# Appendix A. Maximum tap pitch of a buried rail fed through resistive vias

A buried rail is a conductor that runs beneath a row of logic cells and supplies them with current. It is fed at discrete points, the taps, each of which is joined to a supply network by a via. The current that reaches a cell loses voltage first in a via and then along the rail. Both losses grow with the distance between taps, the tap pitch, so a limit on their sum sets a largest pitch. We derive this pitch for an infinite, periodically tapped rail, and then prove that it fixes the smallest number of taps on a finite rail, however the taps are placed.

## A.1 Premises and conventions

**P1. One-dimensional ohmic rail.** The rail lies along the $x$ axis, and each cross-section has a single potential $\phi(x)$. The resistance per unit length $r$ is a constant. For a conducting cross-section of area $A$ and effective resistivity $\rho$, it is $r=\rho/A$.

**P2. Steady, uniform load.** Nothing depends on time. The cells draw from the rail a current $i$ per unit length, which is independent of position and of the local potential.

**P3. Point taps.** Each tap joins the rail at a single point through an ohmic resistance $R$, the same for all taps. This via resistance comprises everything between the supply network and the rail, contacts included.

**P4. Ideal supply.** The far ends of all vias are held at one potential $\phi_0$.

**P5. Periodic layout.** The rail is infinite, with taps at $x_k=ks$ for all integers $k$, where $s$ is the pitch. The potential is bounded along the rail. Section A.7 replaces this premise by a finite rail with arbitrary tap positions.

**P6. Drop budget.** The voltage drop is defined as

$$u(x)=\phi_0-\phi(x). \tag{A1}$$

A layout is admissible if $u(x)\le V$ at every point. The budget $V$ applies to one rail together with its vias. A supply rail and a return rail that share a budget are treated in Section A.8.

The four parameters $r$, $i$, $R$ and $V$ are positive. The rail current $I(x)$ counts as positive when it flows towards increasing $x$, and the via current $J_k$ counts as positive when it flows from the supply into the rail at tap $k$. The arguments $x_k^-$ and $x_k^+$ denote limits taken from the left and from the right of a tap. The stretch of rail between two neighbouring taps is called a span.

## A.2 Equations for the drop

Consider an element of rail between $x$ and $x+dx$ that contains no tap. Its resistance is $r\,dx$, so Ohm's law gives $\phi(x)-\phi(x+dx)=I\,r\,dx$. By (A1) a fall of the potential is a rise of the drop, and therefore

$$\frac{du}{dx}=rI. \tag{A2}$$

In the steady state no charge accumulates in the element. The current that enters on the left equals the current that leaves on the right plus the current taken by the load, $I(x)=I(x+dx)+i\,dx$. Hence

$$\frac{dI}{dx}=-i. \tag{A3}$$

Differentiating (A2) with constant $r$ and inserting (A3) gives the equation that holds between taps:

$$\frac{d^2u}{dx^2}=-ri. \tag{A4}$$

Two conditions connect the solutions on the two sides of a tap. First, $u$ is continuous there, because by (A2) a finite current produces no voltage across a vanishing length of rail. We write $u_k=u(x_k)$. Second, Kirchhoff's current law at the junction requires the rail current to jump by the current that the via delivers. By P4 the voltage across the via is $u_k$, and by P3 its current is $u_k/R$. Thus

$$I(x_k^+)-I(x_k^-)=J_k=\frac{u_k}{R}. \tag{A5}$$

Equations (A2), (A3) and (A5), with the continuity of $u$, define the problem. They are linear in the drop, the currents and the load.

## A.3 Solution on the periodic rail

### A single span

Let $\xi=x-x_k$ be the distance from tap $k$, with $0\le\xi\le s$. Integrating (A4) twice gives $-ri\xi^2/2$ plus a linear function of $\xi$. The two constants of that function are fixed by the end values $u_k$ and $u_{k+1}$:

$$u=u_k+(u_{k+1}-u_k)\frac{\xi}{s}+\frac{ir}{2}\,\xi\,(s-\xi). \tag{A6}$$

The current in the span follows from (A2):

$$I=\frac{u_{k+1}-u_k}{rs}+i\left(\frac{s}{2}-\xi\right). \tag{A7}$$

The first term is a through current, driven by the difference between the drops at the two taps. The second term feeds the load of the span, half from each end.

### Coupling of the spans

Setting $\xi=0$ in (A7) gives the current just to the right of tap $k$. Setting $\xi=s$ in the same expression for the preceding span gives the current just to its left:

$$I(x_k^+)=\frac{u_{k+1}-u_k}{rs}+\frac{is}{2},\qquad I(x_k^-)=\frac{u_k-u_{k-1}}{rs}-\frac{is}{2}.$$

Inserting both in (A5) yields a difference equation for the drops at the taps:

$$\frac{u_{k+1}-2u_k+u_{k-1}}{rs}+is=\frac{u_k}{R}. \tag{A8}$$

For a constant sequence the first term vanishes, so (A8) is solved by

$$u_k=iRs,\qquad J_k=is. \tag{A9}$$

Each via then carries the load of one full pitch, which is made up of half a span on either side.

### Uniqueness

Let $w_k$ be the difference between any bounded solution of (A8) and the solution (A9). The load term cancels in the difference, which leaves

$$w_{k+1}-(2+\beta)\,w_k+w_{k-1}=0,\qquad \beta=\frac{rs}{R}>0.$$

The trial form $w_k=\lambda^k$ solves this recurrence if $\lambda+1/\lambda=2+\beta$. The two roots are reciprocals of each other, and the larger one is

$$\lambda=1+\frac{\beta}{2}+\sqrt{\beta+\frac{\beta^2}{4}}>1.$$

Since the roots are distinct, the general solution of the second-order recurrence is $w_k=C_+\lambda^k+C_-\lambda^{-k}$. Boundedness as $k\to+\infty$ forces $C_+=0$, and boundedness as $k\to-\infty$ forces $C_-=0$. Thus (A9) is the unique bounded solution. The equality of all via currents is a consequence of the premises.

## A.4 The worst drop

With $u_{k+1}=u_k=iRs$, equations (A6) and (A7) reduce in every span to

$$u(\xi)=iRs+\frac{ir}{2}\,\xi\,(s-\xi),\qquad I(\xi)=i\left(\frac{s}{2}-\xi\right). \tag{A10}$$

The drop is a parabola that stands on the constant offset produced by the vias. Its derivative $rI$ vanishes at $\xi=s/2$, and its second derivative is negative by (A4). The largest drop therefore lies midway between taps. We call it $U(s)$:

$$U(s)=iRs+\frac{irs^2}{8}. \tag{A11}$$

The first term is the via current $is$ times the via resistance. The second is the loss along half a span: the current falls linearly from $is/2$ at the tap to zero at the midpoint, so its mean is $is/4$, and it flows through the resistance $rs/2$. The product of these two factors is $irs^2/8$.

The profile (A10) also satisfies the balance of power. Its average over a span is

$$\bar u=\frac1s\int_0^s u\,d\xi=iRs+\frac{irs^2}{12}. \tag{A12}$$

The loads of one span receive the power $is\,(\phi_0-\bar u)$, while the supply delivers $is\,\phi_0$ per span. The difference $is\,\bar u$ must equal the Joule heat of one via and one span. Computed directly from the currents, that heat is

$$R\,(is)^2+\int_0^s rI^2\,d\xi=i^2Rs^2+\frac{i^2rs^3}{12},$$

which is $is\,\bar u$ by (A12).

## A.5 The largest pitch

By P6 the pitch $s$ is admissible if and only if $U(s)\le V$. The function $U$ vanishes at $s=0$, has the positive slope $iR+irs/4$ for all $s\ge0$, and grows without bound. It therefore takes the value $V$ at a single positive pitch $s_{\max}$, and the admissible pitches form the interval $0<s\le s_{\max}$.

To find this pitch, multiply the equation $U(s)=V$ by $r/(2i)$:

$$\frac{r^2s^2}{16}+\frac{Rrs}{2}=\frac{rV}{2i}.$$

Adding $R^2$ to both sides completes the square on the left:

$$\left(\frac{rs}{4}+R\right)^2=R^2+\frac{rV}{2i}.$$

For positive $s$ the bracket is positive, so the positive square root applies. Solving for $s$ gives the result:

$$\boxed{\,s_{\max}=\frac{4}{r}\left[\sqrt{R^2+\frac{rV}{2i}}-R\right]\,} \tag{A13}$$

It holds under P1–P6 for all positive $r$, $i$, $R$ and $V$. The lengths in $r$ and $i$ cancel in the ratio $r/i$, so $rV/(2i)$ is a squared resistance. The square bracket is then a resistance, and division by $r$ turns it into a length. The budget and the load enter through the single ratio $V/i$, so doubling the load has the same effect as halving the budget.

Multiplying and dividing (A13) by the sum of the square root and $R$ removes the difference and gives the equivalent form

$$s_{\max}=\frac{2V/i}{R+\sqrt{R^2+rV/(2i)}}. \tag{A14}$$

In this form it is evident that $s_{\max}$ decreases when either $R$ or $r$ increases.

## A.6 Via-limited and rail-limited pitch

### Two lengths and one parameter

Letting $r\to0$ in (A14), or $R\to0$ in (A13), gives the pitches at which the vias alone or the rail alone would use up the budget:

$$s_{\mathrm{via}}=\frac{V}{iR},\qquad s_{\mathrm{rail}}=\sqrt{\frac{8V}{ir}}. \tag{A15}$$

After division by $V$, the condition $U(s_{\max})=V$ reads

$$\frac{s_{\max}}{s_{\mathrm{via}}}+\left(\frac{s_{\max}}{s_{\mathrm{rail}}}\right)^2=1. \tag{A16}$$

The two terms are the shares of the budget spent in the via and in the rail. Both are positive, so each is less than one, and $s_{\max}$ is smaller than either length in (A15). Moreover, a number between zero and one exceeds its own square, so (A16) implies $s_{\max}/s_{\mathrm{via}}+s_{\max}/s_{\mathrm{rail}}>1$. Together these statements bracket the pitch:

$$\frac{s_{\mathrm{via}}\,s_{\mathrm{rail}}}{s_{\mathrm{via}}+s_{\mathrm{rail}}}<s_{\max}<\min(s_{\mathrm{via}},s_{\mathrm{rail}}). \tag{A17}$$

The division of the budget is governed by the dimensionless parameter

$$\kappa=\frac{rV}{2iR^2}=4\left(\frac{s_{\mathrm{via}}}{s_{\mathrm{rail}}}\right)^2. \tag{A18}$$

Let $f=iRs_{\max}/V$ denote the share of the via. Taking the factor $R$ out of the denominator of (A14) gives

$$f=\frac{s_{\max}}{s_{\mathrm{via}}}=\frac{2}{1+\sqrt{1+\kappa}}. \tag{A19}$$

This share falls monotonically from one to zero as $\kappa$ rises from zero to infinity. It equals $1/2$ at $\kappa=8$, where $s_{\max}=8R/r$. The via takes the larger part of the budget for $\kappa<8$, and the rail takes the larger part for $\kappa>8$.

### The two limits and their errors

In terms of $f$ and $\kappa$, equation (A16) is $f=1-\kappa f^2/4$. Since $0<f<1$, it follows that

$$s_{\mathrm{via}}\left(1-\frac{\kappa}{4}\right)<s_{\max}<s_{\mathrm{via}}. \tag{A20}$$

For $\kappa\ll1$ the pitch is thus via-limited: it falls short of $V/(iR)$ by a fraction less than $\kappa/4$.

For the opposite limit, note that $s_{\mathrm{rail}}=(4R/r)\sqrt{\kappa}$. Equation (A13) can then be written as $s_{\max}=s_{\mathrm{rail}}\sqrt{1+1/\kappa}-4R/r$. The inequality $1<\sqrt{1+y}<1+y/2$, valid for $y>0$, gives

$$s_{\mathrm{rail}}-\frac{4R}{r}<s_{\max}<s_{\mathrm{rail}}-\frac{4R}{r}+\frac{s_{\mathrm{rail}}}{2\kappa}. \tag{A21}$$

For $\kappa\gg1$ the pitch is rail-limited. The vias shorten it from $s_{\mathrm{rail}}$ by $4R/r$, four times the length of rail that has the resistance of one via, with a remainder smaller than $s_{\mathrm{rail}}/(2\kappa)$.

Equation (A19) joins these two limits, and the figure shows it as $s_{\max}/s_{\mathrm{via}}=f$ against $\kappa$, together with the bounds (A17) in the same unit, in which $s_{\mathrm{rail}}$ is $2/\sqrt{\kappa}$. The pitch follows $s_{\mathrm{via}}$ at small $\kappa$ and approaches $s_{\mathrm{rail}}$ at large $\kappa$. The transition is broad: around $\kappa=8$, where via and rail share the budget equally, $s_{\max}$ lies well below both lengths, and the full result (A13) is needed.

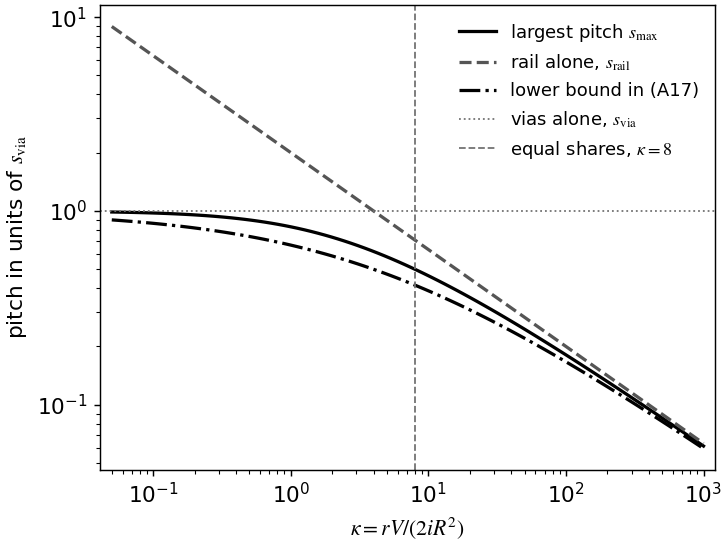

### Sensitivity to the parameters

Take the differential of $V=iRs_{\max}+irs_{\max}^2/8$ and divide by $V$. The via term carries the weight $f$ and the rail term the weight $1-f$, so

$$d\ln V=f\,(d\ln i+d\ln R+d\ln s_{\max})+(1-f)\,(d\ln i+d\ln r+2\,d\ln s_{\max}).$$

The coefficients of $d\ln s_{\max}$ add up to $2-f$, and those of $d\ln i$ add up to one. Therefore

$$d\ln s_{\max}=\frac{d\ln V-d\ln i-f\,d\ln R-(1-f)\,d\ln r}{2-f}. \tag{A22}$$

The logarithmic derivative of the pitch with respect to $V/i$ is $1/(2-f)$, which runs from $1/2$ in the rail-limited case to one in the via-limited case. A small relative reduction of $R$ gains more pitch than the same relative reduction of $r$ if and only if $f>1/2$, that is, for $\kappa<8$.

The gain from either measure alone is bounded. Lowering $r$ at fixed $R$ cannot raise the pitch beyond $s_{\mathrm{via}}$, which is $1/f$ times its initial value. Lowering $R$ at fixed $r$ cannot raise it beyond $s_{\mathrm{rail}}$, which by (A16) is $1/\sqrt{1-f}$ times its initial value.

## A.7 A finite rail with arbitrary tap positions

We now replace P5. The rail occupies $0\le x\le L$ and has $N\ge1$ taps at any positions $0\le x_1<\dots<x_N\le L$. No current passes through its end faces, so $I=0$ is imposed there; for a tap at an end, this value applies on the outer side of the tap. Equations (A2), (A3) and (A5) are unchanged. Integrating (A3) along the rail and adding the jumps (A5) gives the current balance

$$\sum_{k=1}^{N}J_k=iL. \tag{A23}$$

### The drop is nowhere negative

For this step let the load be any piecewise continuous function $j(x)\ge0$, so that $d^2u/dx^2=-rj\le0$ between taps. The drop is then concave in each span and takes its least value over the span at one of the two taps. Between a free end and the nearest tap, the slope of $u$ starts from zero at the end, and concavity prevents $u$ from rising towards the tap. The least value of $u$ on the whole rail is therefore attained at some tap $m$.

At this minimum $u$ cannot decrease in either direction, so (A2) gives $I(x_m^+)\ge0$ and $I(x_m^-)\le0$. By (A5), $J_m\ge0$ and $u_m=RJ_m\ge0$. Since $u_m$ is the minimum,

$$u(x)\ge0\ \text{ for all }x,\qquad J_k\ge0\ \text{ for all }k. \tag{A24}$$

This also proves that the solution on the finite rail is unique. The difference of two solutions solves the problem with zero load, and so does its negative. Both are non-negative by (A24), so the difference vanishes.

### Equal spacing is sufficient

Place the taps at $x_k=(k-\tfrac12)L/N$, so that the pitch is $s=L/N$ and half a pitch overhangs at each end. The periodic solution (A10) has zero current at every midpoint between taps. A piece of it cut out at two midpoints $N$ pitches apart therefore meets the end conditions, and by uniqueness it is the solution for this finite rail. Its worst drop is $U(L/N)$. This layout is admissible if $L/N\le s_{\max}$.

### No other placement needs fewer taps

Consider any admissible layout under the uniform load $i$, and define

$$Q(x)=u(x)+\frac{r\,I(x)^2}{2i}. \tag{A25}$$

Between taps, (A2) and (A3) give $dQ/dx=rI+(r/i)\,I\,(-i)=0$, so $Q$ is constant there.

Let $a=I(x_k^+)$ be the current that tap $k$ sends to the right and $b=-I(x_k^-)$ the current that it sends to the left, so that $a+b=J_k$. Suppose that $a>0$ and follow the rail to the right. The current falls continuously between taps, cannot jump downwards at a tap because of (A24), and must be zero at the end of the rail. It therefore reaches zero at a first point $x^*$.

At any tap passed before $x^*$, the drop is continuous and the positive current does not decrease, so $Q$ does not decrease. On arrival at $x^*$ we have $Q=u(x^*)\le V$. Hence $Q(x_k^+)\le V$, which with $u_k=RJ_k$ is

$$RJ_k+\frac{ra^2}{2i}\le V.$$

If $b>0$, the same argument applied towards the left gives this inequality with $b$ in place of $a$. For $J_k>0$, the larger of $a$ and $b$ is positive and at least $J_k/2$. Consequently

$$RJ_k+\frac{rJ_k^2}{8i}\le V. \tag{A26}$$

For $J_k=0$ this inequality holds trivially. By (A11) its left side is $U(J_k/i)$, and because $U$ is increasing, (A26) is equivalent to

$$J_k\le i\,s_{\max}. \tag{A27}$$

No via of an admissible layout can carry more than the load of a length $s_{\max}$ of rail. Summing (A27) over the taps and using (A23) gives $L\le Ns_{\max}$. Equal spacing with half-pitch overhangs is admissible under this same condition, so the smallest number of taps is

$$N_{\min}=\left\lceil\frac{L}{s_{\max}}\right\rceil, \tag{A28}$$

where the brackets denote rounding up to a whole number. Thus (A13) is the largest rail length per tap for irregular layouts as well as for periodic ones.

## A.8 Uneven loads and the return rail

**A load with a known upper bound.** On the finite rail, replace the uniform load of P2 by a steady load with $0\le j(x)\le i$. By linearity, the drop under the uniform load $i$ minus the drop under $j(x)$ is the drop under the load $i-j(x)$. That load is non-negative, so by (A24) the difference is non-negative at every point. A layout that is admissible for the uniform load is therefore admissible for every steady load that nowhere exceeds it. The uniform load is itself one of these loads, so (A28) is the smallest number of taps that serves them all.

**A supply rail paired with a return rail.** Let a supply rail with parameters $r_1$ and $R_1$ be paired with a return rail with parameters $r_2$ and $R_2$, whose vias end on an ideal ground. Both have periodic taps at the same positions, and the load current passes from one rail to the other at the same $x$. In the return rail all currents are reversed, so its rise above ground obeys the equations that the drop obeys in the supply rail. The voltage lost to the cells is the sum of two profiles of the form (A10):

$$u_1+u_2=i\,(R_1+R_2)\,s+\frac{i\,(r_1+r_2)}{2}\,\xi\,(s-\xi). \tag{A29}$$

Here $u_1$ and $u_2$ denote the losses in the two rails. If $V$ is the budget for their sum, (A13) holds with $R=R_1+R_2$ and $r=r_1+r_2$. For two identical rails this is the same as applying (A13) to one rail with half the joint budget.

## A.9 Numerical illustration

Take a model of a molybdenum buried rail with vias of resistance $R$ = 30 Ω and a budget of $V$ = 15 mV for this one rail. The model has an assumed conducting width of 20 nm, an assumed height of 100 nm, an assumed effective resistivity of $\rho$ = 100 Ω nm and an assumed load of $i$ = 0.1 mA/µm. The results below belong to this model and are not measured properties of molybdenum.

By P1 the rail has $r$ = 50 Ω/µm. The term $rV/(2i)$ is 3750 Ω², and the square root in (A13) is 68.2 Ω. The largest tap pitch is

$s_{\max}$ = **3.06 µm**.

At this pitch each via carries 0.306 mA. The drop is 9.17 mV at a tap, and the rail adds 5.83 mV between the tap and the midpoint, which completes the budget. The mean drop (A12) is 13.1 mV.

The limiting lengths (A15) are $s_{\mathrm{via}}$ = 5 µm and $s_{\mathrm{rail}}$ = 4.90 µm. Each of them, if used as the pitch, breaks the budget: the worst drop would be 30.6 mV for the first and 29.7 mV for the second.

The parameter (A18) is $\kappa$ = 4.17, and the via takes the share $f$ = 0.611 of the budget. Since $\kappa<8$, the pitch is more sensitive to the via than to the rail. By (A22), its logarithmic derivatives with respect to $R$ and $r$ are negative, with magnitudes 0.440 and 0.280. Halving $R$ raises the pitch to 3.84 µm, whereas halving $r$ raises it to 3.63 µm. With these vias, this load and this budget, no reduction of the rail resistance can lengthen the pitch by more than a factor of 1.64.

Finally, let the rail have the length $L$ = 50 µm, so that $L/s_{\max}$ = 16.4. With 16 equally spaced taps the worst drop is 15.5 mV, above the budget, and by (A28) no rearrangement of these taps can meet it. The smallest admissible number is $N_{\min}$ = 17. Spaced equally with half-pitch overhangs, these taps have a pitch of 2.94 µm and give a worst drop of 14.2 mV.